\section*{Fluctuation formulas of the isothermal--isobaric ensemble}

\subsection*{Statement}

A classical system with a fixed number of particles is held at temperature $T$ and external pressure $P$. Boltzmann's constant is $k$. A microstate $\xi$ specifies the coordinates, the momenta and the volume $V$. Its energy $E$ includes the kinetic energy, and its instantaneous enthalpy is
\begin{equation}
H=E+PV ,
\end{equation}
where $P$ is the imposed constant, not the instantaneous virial pressure. Angle brackets denote equilibrium averages, with $\delta A=A-\langle A\rangle$, $\sigma_{AB}=\langle\delta A\,\delta B\rangle$ and $\bar V=\langle V\rangle$. The isothermal compressibility, the expansion coefficient and the heat capacities of the whole system are defined by
\begin{equation}\label{eq:def}
\begin{aligned}
\kappa_T&=-\frac{1}{\bar V}\left(\frac{\partial\bar V}{\partial P}\right)_T, &
\alpha_P&=\frac{1}{\bar V}\left(\frac{\partial\bar V}{\partial T}\right)_P,\\
C_P&=\left(\frac{\partial\langle H\rangle}{\partial T}\right)_P, &
C_V&=\left(\frac{\partial\langle E\rangle}{\partial T}\right)_{\bar V}.
\end{aligned}
\end{equation}
The first three follow from the fluctuations at a single state point:
\begin{equation}\label{eq:main}
\kappa_T=\frac{\sigma_{VV}}{kT\bar V},\qquad
\alpha_P=\frac{\sigma_{VH}}{kT^2\bar V},\qquad
C_P=\frac{\sigma_{HH}}{kT^2}.
\end{equation}
For $\sigma_{VV}>0$ the fourth is
\begin{equation}\label{eq:cv}
C_V=C_P-\frac{T\bar V\alpha_P^2}{\kappa_T}
=\frac{1}{kT^2}\left(\sigma_{HH}-\frac{\sigma_{VH}^2}{\sigma_{VV}}\right)\ge 0 .
\end{equation}
The Cauchy--Schwarz inequality $\sigma_{VH}^2\le\sigma_{VV}\sigma_{HH}$ is therefore equivalent to $C_V\ge0$. In terms of the correlation coefficient $r=\sigma_{VH}/\sqrt{\sigma_{VV}\sigma_{HH}}$, the ratio of the heat capacities is $C_V/C_P=1-r^2$. At a density maximum along an isobar $\alpha_P=0$, so volume and enthalpy are uncorrelated there and $C_P=C_V$.

\subsection*{First derivation: differentiating the ensemble average}

Let the microstates be distributed according to
\begin{equation}\label{eq:rho}
\rho(\xi)=\frac{e^{-H(\xi)/kT}}{Z},\qquad
Z=\int e^{-H(\xi)/kT}\,d\mu(\xi),
\end{equation}
where neither the measure $d\mu$ nor the function $E(\xi)$ depends on $T$ or $P$. Differentiation under the integral gives $\partial\ln Z/\partial T=\langle H\rangle/kT^2$ and $\partial\ln Z/\partial P=-\bar V/kT$. Since $\ln\rho=-H/kT-\ln Z$,
\begin{equation}
\frac{\partial\rho}{\partial T}=\frac{\delta H}{kT^2}\,\rho,\qquad
\frac{\partial\rho}{\partial P}=-\frac{\delta V}{kT}\,\rho .
\end{equation}
Multiply by an observable $A(\xi)$ that does not contain the variable being changed, and integrate. Because $\langle A\,\delta B\rangle=\sigma_{AB}$,
\begin{equation}\label{eq:resp}
\left(\frac{\partial\langle A\rangle}{\partial T}\right)_P=\frac{\sigma_{AH}}{kT^2},\qquad
\left(\frac{\partial\langle A\rangle}{\partial P}\right)_T=-\frac{\sigma_{AV}}{kT}.
\end{equation}
The choice $A=V$ gives $\alpha_P$ from the first relation and $\kappa_T$ from the second. The enthalpy contains $P$ but not $T$, so $A=H$ is allowed in the first relation and gives $C_P$. This proves \eqref{eq:main}.

To obtain $C_V$, change $T$ and $P$ together so that $d\bar V=\bar V(\alpha_P\,dT-\kappa_T\,dP)$ vanishes. By \eqref{eq:main}, this path has the slope
\begin{equation}
\frac{dP}{dT}=\frac{\alpha_P}{\kappa_T}=\frac{b}{T},\qquad
b=\frac{\sigma_{VH}}{\sigma_{VV}} .
\end{equation}
The chain rule and \eqref{eq:resp} with $A=E$ then give
\begin{equation}
C_V=\frac{\sigma_{EH}-b\,\sigma_{EV}}{kT^2}=\frac{\langle R\,\delta E\rangle}{kT^2},\qquad
R=\delta H-b\,\delta V .
\end{equation}
The definition of $b$ makes $\langle R\,\delta V\rangle=0$. Since $\delta E=R+(b-P)\,\delta V$, it follows that
\begin{equation}\label{eq:res}
kT^2C_V=\langle R^2\rangle=\sigma_{HH}-\frac{\sigma_{VH}^2}{\sigma_{VV}} .
\end{equation}
A mean square is non-negative, which proves both the Cauchy--Schwarz inequality and $C_V\ge0$. By \eqref{eq:main}, $\sigma_{VH}^2/(kT^2\sigma_{VV})=T\bar V\alpha_P^2/\kappa_T$, which completes \eqref{eq:cv}.

Suppose further that $E=K+U$, where $U$ is independent of the momenta and $K$ is a sum of $f$ squares of independent momenta with constant coefficients. The momenta are then Gaussian and statistically independent of the coordinates and the volume. Each term of $K$ has variance $(kT)^2/2$. With the configurational enthalpy $H'=U+PV$,
\begin{equation}
\sigma_{VH}=\sigma_{VH'},\qquad
C_P=\frac{fk}{2}+\frac{\sigma_{H'H'}}{kT^2},\qquad
C_V\ge\frac{fk}{2}.
\end{equation}
The bound follows from \eqref{eq:res}, because $R$ is the sum of the independent terms $\delta K$ and $\delta H'-b\,\delta V$. A Monte Carlo calculation that samples configurations without momenta must therefore add $fk/2$ to the heat capacities, while $\kappa_T$ and $\alpha_P$ need no addition.

\subsection*{Second derivation: curvature of the entropy}

Describe a system of $N$ particles by an extensive thermodynamic entropy $S(E,V)$, and read \eqref{eq:def} as derivatives of its equilibrium equations of state. Its own temperature $\theta$ and pressure $p$ are defined by $dS=(dE+p\,dV)/\theta$. The system exchanges energy and volume with a reservoir of fixed $T$ and $P$, so the total entropy is
\begin{equation}
S_{\rm tot}=S(E,V)-\frac{E+PV}{T}+\text{const}.
\end{equation}
Einstein's fluctuation postulate assigns to $(E,V)$ a probability density proportional to $\exp(S_{\rm tot}/k)$. Assume that $S_{\rm tot}$ has a single maximum, with a negative definite Hessian, and that the neighbourhood of this maximum determines the moments. At the maximum $\theta=T$ and $p=P$.

Let $\delta E$ and $\delta V$ be measured from the maximum, and let $\delta\theta$ and $\delta p$ be the changes linear in them. The first-order terms of $S_{\rm tot}$ vanish, and the reservoir term has no curvature. The first derivatives of $S$ are $1/\theta$ and $p/\theta$, so to second order
\begin{equation}\label{eq:second}
\Delta S_{\rm tot}
=\frac12\left[\delta E\;\delta\!\left(\frac1\theta\right)+\delta V\;\delta\!\left(\frac p\theta\right)\right]
=-\frac{\delta H\,\delta\theta}{2T^2}+\frac{\delta V\,\delta p}{2T},
\end{equation}
with $\delta H=\delta E+P\,\delta V$.

Now take $\delta\theta$ and $\delta V$ as the independent variables; the change is linear and has a constant Jacobian. To first order $\delta H=T\,\delta S$. With $(\partial S/\partial\theta)_V=C_V/T$ and the Maxwell relation $(\partial S/\partial V)_\theta=(\partial p/\partial\theta)_V=\alpha_P/\kappa_T$,
\begin{equation}\label{eq:lin}
\delta H=C_V\,\delta\theta+\frac{T\alpha_P}{\kappa_T}\,\delta V,\qquad
\delta p=\frac{\alpha_P}{\kappa_T}\,\delta\theta-\frac{\delta V}{\bar V\kappa_T}.
\end{equation}
On substitution in \eqref{eq:second} the mixed terms cancel:
\begin{equation}\label{eq:gauss}
\Delta S_{\rm tot}=-\frac{C_V}{2T^2}\,\delta\theta^2-\frac{\delta V^2}{2T\bar V\kappa_T}.
\end{equation}
The density is thus a product of two Gaussians centred on the maximum, which coincides with the mean. Their moments are
\begin{equation}\label{eq:mom}
\langle\delta\theta^2\rangle=\frac{kT^2}{C_V},\qquad
\langle\delta\theta\,\delta V\rangle=0,\qquad
\sigma_{VV}=kT\bar V\kappa_T .
\end{equation}
The last of these is the formula for $\kappa_T$. The first relation of \eqref{eq:lin} then yields
\begin{equation}\label{eq:hh}
\sigma_{VH}=\frac{T\alpha_P}{\kappa_T}\,\sigma_{VV}=kT^2\bar V\alpha_P,\qquad
\sigma_{HH}=kT^2\left(C_V+\frac{T\bar V\alpha_P^2}{\kappa_T}\right).
\end{equation}
To identify the bracket, apply \eqref{eq:lin} to an equilibrium change at constant pressure. Setting $\delta p=0$ gives $\delta V=\bar V\alpha_P\,\delta\theta$, and hence $C_P=\delta H/\delta\theta=C_V+T\bar V\alpha_P^2/\kappa_T$. This establishes \eqref{eq:main} and the equalities in \eqref{eq:cv}. Equations \eqref{eq:mom} and \eqref{eq:hh} also give
\begin{equation}
\sigma_{VV}\sigma_{HH}-\sigma_{VH}^2=k^2T^3\bar V\kappa_T\,C_V ,
\end{equation}
so for $\kappa_T>0$ the Cauchy--Schwarz inequality is again equivalent to $C_V\ge0$.

By these moments, $\delta E$ and $\delta V$ scale as $N^{1/2}$. Extensivity makes the third derivatives of $S$ scale as $N^{-2}$. The cubic terms omitted from \eqref{eq:second} therefore scale as $N^{-1/2}$ and vanish as $N\to\infty$.

\subsection*{What each route assumes}

The first route assumes the distribution \eqref{eq:rho}, with a measure and an energy function independent of $T$ and $P$. It requires $Z$ and the second moments to converge in a neighbourhood of the state point, so that differentiation under the integral is allowed. It places no condition on the size of the system or on the shape of the volume distribution. A factor such as $V$ in the measure changes the averages but leaves \eqref{eq:main} and \eqref{eq:cv} valid. Applied to a simulation, the route takes as a premise that the thermostat and barostat, or the Monte Carlo moves, sample \eqref{eq:rho}. Its $C_V$ is a derivative at fixed \emph{mean} volume, with $V$ still fluctuating. The signs of $\kappa_T$ and $C_V$ are conclusions.

The second route needs no microscopic energy function. It assumes Einstein's postulate, a reservoir of constant $T$ and $P$, and an extensive entropy with continuous third derivatives, and it gives the covariances to leading order in $N$. Its premise of a single maximum with a negative definite Hessian excludes phase coexistence and states where the Hessian is singular. By \eqref{eq:gauss}, the negative definite Hessian amounts to $C_V>0$ and $\kappa_T>0$. Stability is thus an input here: the route proves the equivalence of the Cauchy--Schwarz inequality and $C_V\ge0$, but not their truth independently of that input.

Where both sets of premises hold, $b=T\alpha_P/\kappa_T$ and \eqref{eq:lin} give $R=C_V\,\delta\theta$. The part of the enthalpy fluctuation that is uncorrelated with the volume is then $C_V$ times the fluctuation of the system's temperature.

\subsection*{A model melt with a density maximum}

Take a model of a network-forming semiconductor melt that consists of $N$ independent cells. Each cell has either one open structure ($s=1$) or one of $g$ dense structures ($s=0$). Its volume and energy are
\begin{equation}
v=v_0+s\,\Delta v+x,\qquad
e=-\varepsilon s+\frac{Bx^2}{2v_0}+e_{\rm osc}.
\end{equation}
The elastic volume change $x$ runs over the real line with measure $dx$, and $B$ is a bulk modulus. The term $e_{\rm osc}$ is the energy of three classical harmonic oscillators with frequency proportional to $\exp(-\gamma x/v_0)$.

Integration over the oscillators gives a weight proportional to $T^3\exp(3\gamma x/v_0)$. At every $x$, their energy has the same distribution, with variance $3(kT)^2$. By \eqref{eq:rho}, $x$ is therefore Gaussian with mean $(3\gamma kT-Pv_0)/B$ and variance $kTv_0/B$. Independently of $x$, the open structure has the probability
\begin{equation}
\phi=\frac{1}{1+g\,e^{\Delta h/kT}},\qquad \Delta h=-\varepsilon+P\,\Delta v .
\end{equation}
The cell enthalpy $h=e+Pv$ fluctuates as a sum of four uncorrelated terms,
\begin{equation}
\delta h=\Delta h\,\delta s+\frac{3\gamma kT}{v_0}\,\delta x
+\frac{B}{2v_0}\left(\delta x^2-\langle\delta x^2\rangle\right)+\delta e_{\rm osc}.
\end{equation}
With $\langle\delta s^2\rangle=\phi(1-\phi)$ and $\langle\delta x^4\rangle=3\langle\delta x^2\rangle^2$, the sums over cells are
\begin{equation}\label{eq:model}
\begin{aligned}
\bar V/N&=v_0+\phi\,\Delta v+\frac{3\gamma kT-Pv_0}{B},\\
\sigma_{VV}/N&=\phi(1-\phi)\,\Delta v^2+\frac{kTv_0}{B},\\
\sigma_{VH}/N&=\phi(1-\phi)\,\Delta v\,\Delta h+\frac{3\gamma(kT)^2}{B},\\
\sigma_{HH}/N&=\phi(1-\phi)\,\Delta h^2+\frac72(kT)^2+\frac{9\gamma^2(kT)^3}{Bv_0}.
\end{aligned}
\end{equation}

Assume the model parameters $v_0=18$~\AA$^3$, $\Delta v=2$~\AA$^3$, $\varepsilon=0.8$~eV, $g=1000$, $B=40$~GPa and $\gamma=1.2$. At $P=0.1$~MPa, inserting \eqref{eq:model} in \eqref{eq:main} and \eqref{eq:cv} gives the following values for the model.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $\phi$ & $\kappa_T$ (GPa$^{-1}$) & $10^{6}\alpha_P$ (K$^{-1}$) & $C_P/Nk$ & $C_V/Nk$\\
\hline
1400 & 0.431 & 0.0243 & $-52.5$ & 14.63 & 14.40\\
1500 & 0.328 & 0.0240 & $-28.0$ & 12.31 & 12.24\\
1628 & 0.231 & 0.0235 & $0$ & 9.67 & 9.67\\
1800 & 0.148 & 0.0229 & $25.3$ & 7.30 & 7.23\\
1900 & 0.117 & 0.0226 & $34.5$ & 6.44 & 6.29\\
\hline
\end{tabular}
\end{center}

The open structure has the larger volume and the lower enthalpy, so the structural term of $\sigma_{VH}$ is negative, while the vibrational term is positive. They cancel at 1628~K, where $\alpha_P$ changes from negative to positive with rising temperature and the density of the model has a maximum. The variances $\sigma_{VV}$ and $\sigma_{HH}$ are sums of positive terms, so $\kappa_T$ and $C_P$ stay positive through the maximum, while $C_P-C_V$ touches zero there without changing sign.

The plot below shows $\alpha_P=\sigma_{VH}/(kT^2\bar V)$ of the model against temperature at $P=0.1$~MPa, together with the contributions of the two terms of $\sigma_{VH}$ in \eqref{eq:model}. The vibrational contribution is nearly constant, whereas the negative structural one shrinks in magnitude as the open structure becomes rarer on heating. Volume and enthalpy are thus anticorrelated below 1628~K and positively correlated above it.

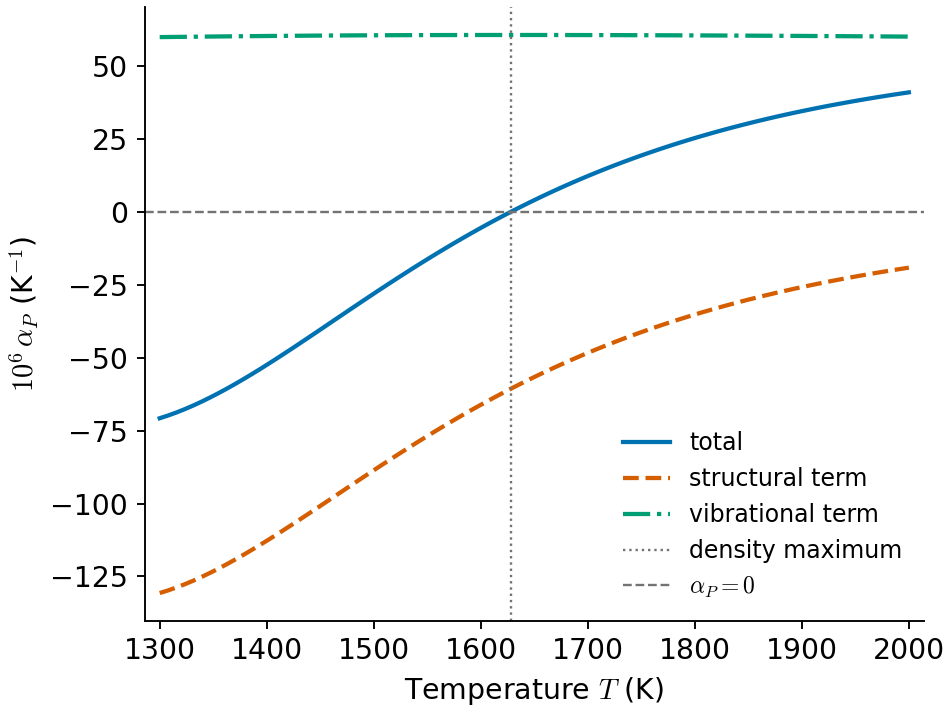

